The graph has one panel with three straight lines. The horizontal axis is the voltage $V$ across a film, from 0 to 20 V. The vertical axis is the current density divided by that voltage, $J/V$, from 0 to 8 A cm⁻² V⁻¹.

A blue dash-dotted line runs level across the whole width at about 2.2. It is the ohmic part, carried by electrons from the doping. A salmon dashed line starts at the origin and climbs steadily, ending slightly above 4.5 at the right edge. It is the space-charge-limited part, carried by electrons that the contacts inject. The dashed line passes through the level one just left of the middle of the graph.

Above both lies a thick black line, their sum. It starts where the blue line meets the vertical axis and rises parallel to the dashed line.

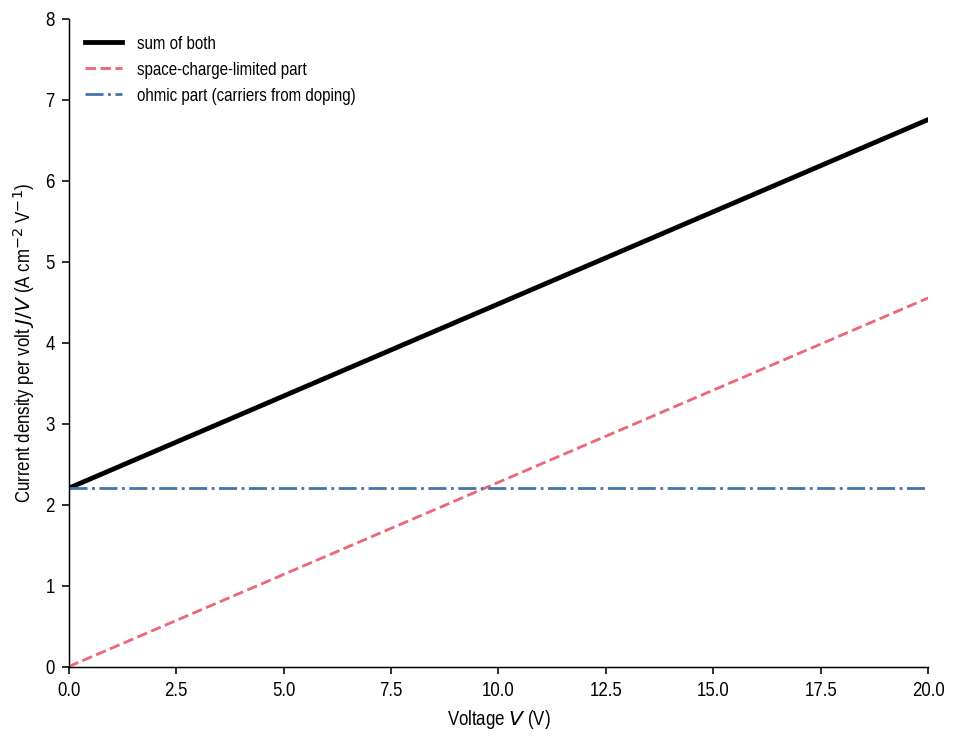

The crossing tells you how heavily the film is doped, although no density is plotted. The lines come from a model of a trap-free film of a made-up semiconductor, with diffusion neglected:

$$\frac{J}{V}=\frac{q\mu N}{L}+\frac{9}{8}\,\frac{\varepsilon\mu V}{L^3}$$

Here $q$ is the elementary charge, $\mu$ the mobility, $N$ the density of electrons from doping, $L=800$ nm the thickness and $\varepsilon$ the permittivity, 11.7 times that of vacuum. At the crossing voltage $V_x$ the two terms are equal, and the mobility cancels:

$$N=\frac{9\,\varepsilon V_x}{8\,qL^2}\approx V_x\times 1.14\times10^{15}\ \text{cm}^{-3}\,\text{V}^{-1}$$

Now find $V_x$. On the graph, go straight down from the crossing to the voltage axis. Without the graph, use proportion: the dashed line starts at the origin, so $V_x$ is 20 V times the height of the level line divided by the height of the dashed line's right end. Multiply by the factor above; your density should come out slightly above $10^{16}$ cm⁻³.

The cancellation has a simple meaning. Doubling the mobility would double the height of every line but leave the crossing at the same voltage. What balances there is charge: apart from the factor 9/8, the charge per area on a capacitor, $\varepsilon V_x/L$, equals the charge per area of the electrons from doping, $qNL$.

On the graph, the black line has reached twice its starting height at $V_x$. A measurement would give only the total current, and there the doubling comes later: in a real film both kinds of electrons share one field, so their currents don't simply add. Solving for their drift together puts the doubling at about $1.2\,V_x$. So divide a measured doubling voltage by 1.2 before using the factor above. The thickness must be known well, too. Since $N$ varies as $1/L^2$, an error of 5 % in $L$ shifts the density by about 10 %.

Run time: the run behind this took 2.4 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
